# The two-centre exponential integral and its fourth-order differential equation

Atomic units are used: lengths are in bohr, exponents in inverse bohr and energies in hartree. Two nuclei $A$ and $B$ lie a distance $R$ apart, and two electrons are labelled 1 and 2. With $Y_m(r)=e^{-mr}/r$, electron $i$ carries the weight $\rho_i=Y_{a_i}(r_{iA})\,Y_{b_i}(r_{iB})$. The master integral is

$$f(R)=R\int\frac{d^3r_1}{4\pi}\int\frac{d^3r_2}{4\pi}\;\rho_1\,\rho_2\,Y_{w_1}(r_{12}).\tag{1}$$

The centre exponents $a_1,b_1,a_2,b_2$ are positive. The correlation exponent $w_1$ is positive in Problems 1 to 5 and tends to zero in Problem 6.

Differentiating with respect to an exponent multiplies the integrand by minus the corresponding distance. Thus $f$ generates the explicitly correlated exponential integrals with any integer powers of the five distances from $-1$ upward. The problems below turn this six-dimensional integral into an ordinary differential equation in $R$.

The *mirror image* of an expression is obtained by the exchanges $a_1\leftrightarrow b_1$ and $a_2\leftrightarrow b_2$. The symbol $(A\leftrightarrow B)$ stands for the mirror image of the terms before it.

## Problem 1. From two centres to a tetrahedron

(a) Write the Laplace transform $g(t)=\int_0^\infty f(R)\,e^{-tR}\,dR$ as an integral in which all six distances enter alike.

(b) With $s=|\mathbf x-\mathbf y|$ and positive $\alpha,\beta,\chi$, evaluate the three-body integral

$$T(\alpha,\beta;\chi)=\int\frac{d^3x}{4\pi}\int\frac{d^3y}{4\pi}\,\frac{e^{-\alpha x-\beta s-\chi y}}{x\,s\,y^2}.$$

**Solution.** (a) The function $Y_m^{12/5}$ is integrable over space, so Hölder's inequality bounds the $L^{6/5}$ norm of $\rho_i$ independently of $R$. Since $Y_{w_1}\le 1/r_{12}$, the Hardy–Littlewood–Sobolev inequality bounds $f/R$ by a constant. Hence $f\to0$ as $R\to0$, and $g$ exists for $t>0$.

After integration over directions, $d^3R/4\pi$ becomes $R^2\,dR$. The prefactor $R$ in (1) therefore gives

$$g(t)=\int\frac{d^3R\,d^3r_1\,d^3r_2}{(4\pi)^3}\;Y_t(R)\,\rho_1\,\rho_2\,Y_{w_1}(r_{12}).\tag{2}$$

The points $A,B,1,2$ are the vertices of a tetrahedron, and each of its six edges carries one factor $Y$. The variable $t$, conjugate to $R$, is the exponent of the edge $AB$. The integrand depends on differences of positions, so any one vertex may be held fixed while the other three are integrated.

Edge $j$ has length $r_j$ and exponent $m_j$, and it is named by its exponent. Write $\langle X\rangle$ for (2) with an extra factor $X$ in the integrand. Then $\langle1\rangle=g$ and $\langle r_j\rangle=-\partial g/\partial m_j$.

(b) Start with $y$ in place of $y^2$ in the denominator. In terms of the three distances the measure is $\tfrac12xys\,dx\,dy\,ds$, restricted by the triangle inequalities. Put $x=v_2+v_3$, $y=v_1+v_3$ and $s=v_1+v_2$. The Jacobian is 2, and each $v$ runs independently from 0 to $\infty$. The integral is then $1/[(\alpha+\beta)(\alpha+\chi)(\beta+\chi)]$.

Integrating this over the third exponent from $\chi$ to $\infty$ supplies the missing $1/y$:

$$T(\alpha,\beta;\chi)=\frac{1}{\alpha^2-\beta^2}\ln\frac{\alpha+\chi}{\beta+\chi}.\tag{3}$$

At $\alpha=\beta$ the limit is taken.

## Problem 2. Three linear relations from one face

Find three linear equations for the quantities $u_j=\langle r_j\rangle/m_j$ on the edges $t,a_1,b_1$ of the face $AB1$.

**Solution.** Let edges $i$ and $j$ meet at a vertex under the angle $\theta_{ij}$, and let $k$ be the third edge at that vertex. Define $E_j=r_jY_j=e^{-m_jr_j}$. With derivatives taken with respect to the position of the vertex,

$$\nabla^2Y_i=m_i^2Y_i-4\pi\delta(\mathbf r_i),\qquad \nabla^2E_j=m_j^2E_j-2m_jY_j,$$

$$\nabla Y_i\cdot\nabla E_j=m_jr_j\cos\theta_{ij}\left(m_i+\frac1{r_i}\right)Y_iY_j.$$

The other three edges do not depend on this vertex. Apply Green's theorem to $Y_k\nabla^2(Y_iE_j)$; exponential decay removes the surface term, and

$$2\int Y_k\,\nabla Y_i\cdot\nabla E_j=\int\left(Y_iE_j\nabla^2Y_k-Y_kE_j\nabla^2Y_i-Y_kY_i\nabla^2E_j\right).$$

Multiply by the other three factors, integrate over the remaining vertices and divide by $m_j$:

$$2\left\langle r_j\cos\theta_{ij}\left(m_i+\frac1{r_i}\right)\right\rangle=-C_{ij}u_j+2g+\frac{U_i^j-U_k^j}{m_j}.\tag{4}$$

Here $C_{ij}=m_i^2+m_j^2-m_k^2$. The *contact integral* $U_k^j$ is (2) with $Y_j$ replaced by $E_j$ and $Y_k$ replaced by $4\pi\delta(\mathbf r_k)$.

The cosine is removed by geometry. In a triangle, the projections of two sides on the third add up to the third side: $\sum_{j\ne i}r_j\cos\theta_{ij}=r_i$. Add (4) for the two edges $j$ of the face that meet edge $i$. The left sides sum to $2m_i^2u_i+2g$. With $C_{ii}=2m_i^2$ this gives

$$\sum_jC_{ij}u_j=2g+S_i,\qquad S_i=\sum_{j\ne i}\frac{U_i^j-U_k^j}{m_j},\tag{5}$$

where $k$ is the third edge at the vertex shared by $i$ and $j$. That edge is $a_2$ at vertex $A$, $b_2$ at vertex $B$ and $w_1$ at vertex 1. In the order $t,a_1,b_1$, indexed below by $t,a,b$, the matrix is

$$C=\begin{pmatrix}2t^2&t^2+p&t^2+q\\ t^2+p&2a_1^2&h\\ t^2+q&h&2b_1^2\end{pmatrix},$$

with $p=a_1^2-a_2^2$, $q=b_1^2-b_2^2$ and $h=a_1^2+b_1^2-w_1^2$.

## Problem 3. The tetrahedral polynomial

Define the tetrahedral polynomial by $\sigma=-\tfrac12\det C$. Expand it in powers of $t$, and derive a first-order differential equation for $g(t)$.

**Solution.** Expanding the determinant gives

$$\sigma=t^2(h^2-4a_1^2b_1^2)-h(t^2+p)(t^2+q)+b_1^2(t^2+p)^2+a_1^2(t^2+q)^2.$$

The coefficient of $t^4$ is $a_1^2+b_1^2-h=w_1^2$. Collecting the other powers,

$$\begin{aligned}\sigma&=\sigma_0+t^2\sigma_2+t^4\sigma_4,\qquad \sigma_4=w_1^2,\\ \sigma_2&=w_1^4-w_1^2(a_1^2+b_1^2+a_2^2+b_2^2)+(a_1^2-b_1^2)(a_2^2-b_2^2),\\ \sigma_0&=w_1^2\,pq+(p-q)(a_1^2b_2^2-b_1^2a_2^2).\end{aligned}\tag{6}$$

To isolate $u_t=-g'/t$, use the cofactors of the first column of $C$:

$$\begin{aligned}M_t&=4a_1^2b_1^2-h^2,\\ M_a&=h(t^2+q)-2b_1^2(t^2+p),\\ M_b&=h(t^2+p)-2a_1^2(t^2+q).\end{aligned}$$

Multiply the three equations (5) by these cofactors and add. The terms in $u_a$ and $u_b$ cancel, leaving

$$-2\sigma u_t=2g\,(M_t+M_a+M_b)+\sum_iM_iS_i.$$

The variable $t^2$ appears in the first row and first column of the symmetric matrix $C$. Jacobi's formula for the derivative of a determinant gives $\partial\det C/\partial(t^2)=2(M_t+M_a+M_b)$. The cofactors therefore sum to $-\sigma'/(2t)$, where the prime is $d/dt$. It follows that

$$\sigma g'+\tfrac12\sigma'g=P(t),\qquad P=\frac t2\,(M_tS_t+M_aS_a+M_bS_b).\tag{7}$$

## Problem 4. The source in closed form

Express $P(t)$ through logarithms and simple poles. Use the abbreviations

$$\mu_B=b_1+b_2,\qquad\delta_B=b_1-b_2,\qquad\nu_B=w_1+b_1+a_2,$$

their mirror images $\mu_A,\delta_A,\nu_A$, and

$$\lambda_0=\mu_A+\mu_B,\qquad\lambda_1=w_1+a_1+b_1,\qquad\lambda_2=w_1+a_2+b_2.$$

**Solution.** A delta function contracts one edge, and the tetrahedron collapses to a triangle. Two sides of that triangle are double edges, on which the exponents add and the weight is $1/r^2$. The third side is a single edge.

| Contracted edge | Double edges | Single edge |
|---|---|---|
| $t$ | $a_1+b_1$ and $a_2+b_2$ | $w_1$ |
| $w_1$ | $\mu_A$ and $\mu_B$ | $t$ |
| $a_1$ | $t+b_1$ and $w_1+a_2$ | $b_2$ |
| $a_2$ | $t+b_2$ and $w_1+a_1$ | $b_1$ |

The contractions of $b_1$ and $b_2$ are the mirror images of the last two rows.

Edge $j$ touches the contracted edge, so it belongs to a double edge, and $E_j$ lowers the weight there to $1/r$. Each contact integral is thus a $T(\alpha,\beta;\chi)$. Its argument $\alpha$ is the double edge containing $j$, $\beta$ is the single edge and $\chi$ is the other double edge. From (5),

$$S_t=\frac{T(a_1+b_1,w_1;a_2+b_2)-T(w_1+b_1,a_1;t+a_2)}{b_1}+(A\leftrightarrow B),$$

$$\begin{aligned}S_a={}&\left(\frac1t+\frac1{b_1}\right)T(t+b_1,b_2;w_1+a_2)\\&-\frac{T(t+b_2,b_1;w_1+a_1)}{t}-\frac{T(\mu_B,t;\mu_A)}{b_1},\end{aligned}$$

and $S_b$ is the mirror image of $S_a$.

Now insert (3). The denominators in $S_t$ cancel against $M_t$, which factorises in two ways:

$$\begin{aligned}M_t&=[(a_1+b_1)^2-w_1^2]\,[w_1^2-(a_1-b_1)^2]\\&=[(w_1+b_1)^2-a_1^2]\,[a_1^2-(w_1-b_1)^2].\end{aligned}$$

This gives $2P=H+(A\leftrightarrow B)$, with

$$\begin{aligned}H={}&\frac t{b_1}\left\{[w_1^2-(a_1-b_1)^2]\ln\frac{\lambda_0}{\lambda_2}-[a_1^2-(w_1-b_1)^2]\ln\frac{t+\nu_B}{t+\mu_A}\right\}\\&+X_1\ln\frac{t+\nu_B}{\lambda_2}-X_2\ln\frac{t+\nu_A}{\lambda_1}-X_3\ln\frac{t+\mu_A}{\lambda_0}.\end{aligned}$$

The factors $X_1,X_2,X_3$ are rational functions of $t$ proportional to $M_a$. Two facts fix their partial fractions. First, $M_a$ is $\eta t^2$ plus a constant, where $\eta=a_1^2-b_1^2-w_1^2$. Second, at $t^2=(b_1\pm b_2)^2$ it takes the value $-2b_1N_B^\pm$, where

$$N_B^\pm=w_1^2(b_1\pm b_2)+b_1(b_2^2-a_2^2)\pm b_2(b_1^2-a_1^2).$$

The three factors and their expansions are

$$\begin{aligned}X_1&=\frac{M_a\,(t+b_1)}{b_1[(t+b_1)^2-b_2^2]}=\frac{\eta(t-b_1)}{b_1}-\frac{N_B^+}{t+\mu_B}-\frac{N_B^-}{t+\delta_B},\\ X_2&=\frac{M_a}{(t+b_2)^2-b_1^2}=\eta+\frac{N_B^+}{t+\mu_B}-\frac{N_B^-}{t-\delta_B},\\ X_3&=\frac{M_a\,t}{b_1(t^2-\mu_B^2)}=\frac{\eta t}{b_1}-\frac{N_B^+}{t+\mu_B}-\frac{N_B^+}{t-\mu_B}.\end{aligned}$$

The terms of $H$ without poles add up to

$$2(a_1-b_1)\,t\ln\frac{\lambda_0}{\lambda_2}-2w_1t\ln\frac{t+\nu_B}{t+\mu_A}-\eta\ln\frac{(t+\nu_A)(t+\nu_B)}{\lambda_1\lambda_2}.$$

The first of these cancels against its mirror image. In the last, $\eta$ and its mirror image sum to $-2w_1^2$. Therefore

$$\begin{aligned}P={}&w_1t\ln\frac{(t+\mu_A)(t+\mu_B)}{(t+\nu_A)(t+\nu_B)}+w_1^2\ln\frac{(t+\nu_A)(t+\nu_B)}{\lambda_1\lambda_2}+Q_A+Q_B,\\ Q_B={}&\frac{N_B^+}2\left[\frac1{t-\mu_B}\ln\frac{t+\mu_A}{\lambda_0}+\frac1{t+\mu_B}\ln\frac{\lambda_1\lambda_2(t+\mu_A)}{\lambda_0(t+\nu_A)(t+\nu_B)}\right]\\&+\frac{N_B^-}2\left[\frac1{t-\delta_B}\ln\frac{t+\nu_A}{\lambda_1}-\frac1{t+\delta_B}\ln\frac{t+\nu_B}{\lambda_2}\right].\end{aligned}\tag{8}$$

The quantities $Q_A$ and $N_A^\pm$ are the mirror images of $Q_B$ and $N_B^\pm$.

## Problem 5. Back to the internuclear distance

Invert the Laplace transform in (7) and obtain the differential equation for $f(R)$ at $R>0$.

**Solution.** Extend $f$ by zero to negative $R$ and treat it as a distribution. Multiplication by $t$ then corresponds to $D=d/dR$, and $g'$ corresponds to $-Rf$. A polynomial in $t$ corresponds to a delta function and its derivatives at $R=0$, so it contributes nothing at $R>0$.

Since $\tfrac12\sigma'=\sigma_2t+2\sigma_4t^3$, the left side of (7) is the transform of

$$-\sigma_0Rf-\sigma_2\left[D^2(Rf)-Df\right]-\sigma_4\left[D^4(Rf)-2D^3f\right].$$

The product rule gives $D^n(Rf)=RD^nf+nD^{n-1}f$. The first bracket is therefore $RD^2f+Df=D(RDf)$. The second is $RD^4f+2D^3f=D^2(RD^2f)$.

For the right side, let $\operatorname{Ei}(x)=\int_{-\infty}^x e^v\,dv/v$, taken as a principal value for $x>0$, and define

$$\Lambda(k)=\ln|k|-\operatorname{Ei}(-kR).$$

At $k=0$ this function takes its limit $-\gamma_E-\ln R$, where $\gamma_E$ is Euler's constant. Besides $1/(t-\nu)\to e^{\nu R}$, three inverse transforms are needed at $R>0$:

$$\begin{aligned}\ln(t+\mu)&\;\to\;-\frac{e^{-\mu R}}R,\\ t\ln(t+\mu)&\;\to\;\left(\frac1{R^2}+\frac\mu R\right)e^{-\mu R},\\ \frac{\ln(t+\mu)}{t-\nu}&\;\to\;e^{\nu R}\Lambda(\mu+\nu).\end{aligned}\tag{9}$$

The first follows because the $t$-derivative of the logarithm is the transform of $e^{-\mu R}$. The second is the $R$-derivative of the first.

For the third, differentiate both sides with respect to $\mu$. This gives the elementary pair $1/[(t+\mu)(t-\nu)]\to(e^{\nu R}-e^{-\mu R})/(\mu+\nu)$. At $\mu=-\nu$ the two sides agree by the known transform of $\ln R$, which fixes the constant of integration.

Let $F$ be minus the inverse transform of $P$. The result is

$$\boxed{\left[\sigma_4\frac{d^2}{dR^2}R\frac{d^2}{dR^2}+\sigma_2\frac d{dR}R\frac d{dR}+\sigma_0R\right]f(R)=F(R).}\tag{10}$$

Applying (9) to (8) term by term gives $F=F_B+(A\leftrightarrow B)$, where

$$\begin{aligned}F_B={}&w_1\left[\left(\frac1{R^2}+\frac{\nu_B+w_1}R\right)e^{-\nu_BR}-\left(\frac1{R^2}+\frac{\mu_B}R\right)e^{-\mu_BR}\right]\\&+\frac{N_B^+}2\,e^{\mu_BR}\operatorname{Ei}(-\lambda_0R)\\&+\frac{N_B^+}2\,e^{-\mu_BR}\Big[\Lambda(w_1+a_1-b_1)+\Lambda(w_1+a_2-b_2)\\&\qquad\qquad\qquad-\Lambda(\mu_A-\mu_B)+\ln\frac{\lambda_0}{\lambda_1\lambda_2}\Big]\\&+\frac{N_B^-}2\left[e^{\delta_BR}\operatorname{Ei}(-\lambda_1R)-e^{-\delta_BR}\operatorname{Ei}(-\lambda_2R)\right].\end{aligned}\tag{11}$$

The source consists of exponentials and exponential integrals, and it is smooth for $R>0$. The leading coefficient $w_1^2R$ does not vanish there. Hence $f$ is smooth, and (10) holds pointwise for all $R>0$ and all positive values of the five exponents.

## Problem 6. The Coulomb limit

Let $w_1\to0$, so that the electrons are coupled by $1/r_{12}$. Find the order of the equation, and solve it for $\sigma_0/\sigma_2<0$.

**Solution.** The integral (1) tends to a limit $f_0$ by monotone convergence, and (11) is continuous in $w_1$. Equation (10) therefore carries over with $\sigma_4=0$. A bar marks values at $w_1=0$:

$$\bar\sigma_2\frac d{dR}\left(R\frac{df_0}{dR}\right)+\bar\sigma_0Rf_0=\bar F,\qquad\bar\sigma_2=(a_1^2-b_1^2)(a_2^2-b_2^2).\tag{12}$$

The equation is of second order when each electron has unequal exponents on the two centres.

If $a_1=b_1$ while $a_2\ne b_2$, then $\bar\sigma_2=0$ and $\bar\sigma_0=a_1^2(a_2^2-b_2^2)^2$. The equation becomes algebraic, with the solution $f_0=\bar F/(\bar\sigma_0R)$. The same holds with the electrons exchanged. If both electrons have equal exponents on the two centres, all coefficients vanish and (12) does not determine $f_0$.

For $\bar\sigma_0/\bar\sigma_2<0$, put $\kappa^2=-\bar\sigma_0/\bar\sigma_2$. The homogeneous solutions are the modified Bessel functions $I_0(\kappa R)$ and $K_0(\kappa R)$, whose Wronskian is $I_0'(x)K_0(x)-I_0(x)K_0'(x)=1/x$. Variation of constants gives

$$f_0(R)=\frac1{\bar\sigma_2}\int_0^R\bar F(s)\left[I_0(\kappa R)K_0(\kappa s)-K_0(\kappa R)I_0(\kappa s)\right]ds.\tag{13}$$

It remains to show that no homogeneous solution has to be added. At $w_1=0$ the inverse powers of $R$ drop out of (11), so $\bar F$ is at most logarithmic at the origin. The right side of (13) therefore tends to zero as $R\to0$, and so does $f_0$, by Problem 1. Since $K_0$ diverges at the origin and $I_0(0)=1$, both homogeneous coefficients are zero. The six-dimensional Coulomb integral has become a single quadrature.

## Problem 7. An independent check of the fourth-order term

Let $f_n=(-\partial/\partial w_1)^nf$ at $w_1=0$, which is (1) with $r_{12}^{\,n-1}$ in place of $Y_{w_1}$. For $a_i\ne b_i$, evaluate $f_1$ and $f_3$ directly. Find the relations that (10) imposes on them.

**Solution.** These derivatives exist because the weights $\rho_i$ decay exponentially. For $n=1$ the electrons decouple. The Fourier transform of $Y_m$ is $4\pi/(k^2+m^2)$, so the convolution theorem and partial fractions give

$$J_i=\int\frac{d^3r_i}{4\pi}\,\rho_i=\frac{e^{-b_iR}-e^{-a_iR}}{(a_i^2-b_i^2)R},\qquad f_1=RJ_1J_2.$$

For $n=3$, put the origin at $A$ and the $z$ axis along $AB$, so that $z_i=(r_{iA}^2+R^2-r_{iB}^2)/(2R)$. The integrals of $\rho_i/4\pi$ with the factors $r_{iA}^2$ and $z_i$ are

$$W_i=\frac{\partial^2J_i}{\partial a_i^2},\qquad Z_i=\frac1{2R}\left(W_i+R^2J_i-\frac{\partial^2J_i}{\partial b_i^2}\right).$$

In $r_{12}^2=r_{1A}^2+r_{2A}^2-2\,\mathbf r_1\cdot\mathbf r_2$, the transverse components integrate to zero by axial symmetry. Hence

$$f_3=R\,(J_1W_2+J_2W_1-2Z_1Z_2).$$

By (6), the operator in (10) is even in $w_1$. Its part of order $w_1^0$ is $\mathcal D_0=\bar\sigma_2DRD+\bar\sigma_0R$. The coefficient of $w_1^2$ is $D^2RD^2+\mathcal D_2$, where

$$\mathcal D_2=-(a_1^2+b_1^2+a_2^2+b_2^2)\,DRD+pq\,R.$$

Differentiating (10) once and three times at $w_1=0$ gives

$$\mathcal D_0f_1=-\frac{\partial F}{\partial w_1},\qquad \mathcal D_0f_3+6D^2RD^2f_1+6\mathcal D_2f_1=-\frac{\partial^3F}{\partial w_1^3}.\tag{14}$$

The left sides follow from elementary one-electron integrals, and the right sides follow from (11). The second relation contains the fourth-order term.

## Problem 8. A model of the LiH valence pair

Let $A$ be the lithium nucleus and $B$ the proton. Take the following assumed model exponents, in inverse bohr:

- electron 1: $a_1$ = 0.3 and $b_1$ = 1.0, which weights it towards hydrogen;
- electron 2: $a_2$ = 0.7 and $b_2$ = 0.2, which weights it towards lithium;
- correlation exponent: $w_1$ = 0.4.

The assumed distances are 2, 3 and 4 bohr. All numbers below belong to this model.

(a) Find the coefficients of (10) and (11), with and without the correlation exponent.

(b) Check the relations (14) at the middle distance.

(c) Compute the source, the Coulomb integral $f_0$, and the repulsion energy $V$ of the charge clouds $\rho_1$ and $\rho_2$, each normalised to one electron.

**Solution.** (a) Equation (6) and the definition of $N^\pm$ give, in atomic units:

| Coefficient | $w_1$ = 0.4 | $w_1$ = 0 |
|---|---|---|
| $\sigma_4$ | 0.1600 | 0 |
| $\sigma_2$ | −0.6431 | −0.4095 |
| $\sigma_0$ | 0.6001 | 0.6615 |
| $N_A^+$ | −0.342 | −0.502 |
| $N_A^-$ | 0.708 | 0.772 |
| $N_B^+$ | −0.0760 | −0.268 |
| $N_B^-$ | −0.504 | −0.632 |

With the correlation exponent the equation is of fourth order. Without it the equation is of second order, because both electrons have unequal centre exponents. The ratio $\bar\sigma_0/\bar\sigma_2$ is negative, so (13) applies, with $\kappa$ = 1.271 inverse bohr.

(b) At $R$ = 3 bohr, the first relation in (14) has the left side 0.231439 and the right side 0.231439. The second relation has these terms:

| Term | Value |
|---|---|
| $\mathcal D_0f_3$ | 3.09243 |
| $6D^2RD^2f_1$ | −0.558909 |
| $6\mathcal D_2f_1$ | −1.19502 |
| Sum of the three | 1.33850 |
| $-\partial^3F/\partial w_1^3$ from (11) | 1.33850 |

Both relations are satisfied.

(c) The normalised clouds are $\rho_i/(4\pi J_i)$. Their repulsion energy is therefore

$$V=\frac{f_0}{RJ_1J_2}=\frac{f_0}{f_1}.$$

Evaluating (11) and the quadrature (13) gives:

| $R$ (bohr) | $F$ at $w_1$ = 0.4 | $\bar F$ | $f_0$ | $V$ (hartree) |
|---|---|---|---|---|
| 2 | 0.03705 | 0.1516 | 0.1175 | 0.5493 |
| 3 | 0.01632 | 0.08370 | 0.05386 | 0.4350 |
| 4 | 0.006927 | 0.04451 | 0.02374 | 0.3539 |

The repulsion falls from each distance to the next.

The plot below shows the source (11) against $R$ for the model centre exponents, at $w_1$ = 0.4 and at $w_1=0$, with the tabulated values marked. The two cases differ most near the origin, where the inverse powers in (11) make $F$ grow as $2w_1^2/R$, while $\bar F$ is negative. At large $R$ both sources are positive and decay, and $\bar F$ is the larger.

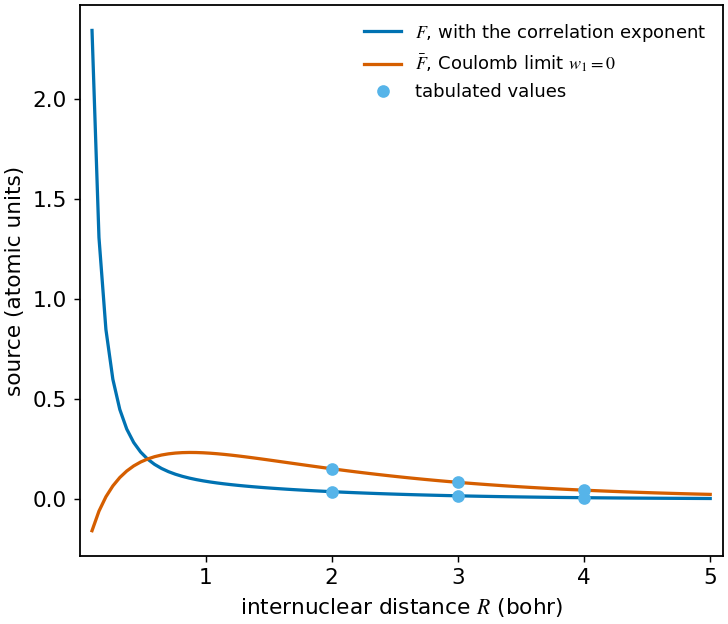

The same quantities fix the first-order response of the master integral to the correlation exponent. From the definition of $f_1$,

$$\left.\frac{\partial\ln f}{\partial w_1}\right|_{w_1=0}=-\frac{f_1}{f_0}=-\frac1V.$$

For the model valence pair at $R$ = 3 bohr, the master integral thus starts from 0.05386 at $w_1=0$ and decreases with a logarithmic slope of magnitude 2.30 bohr.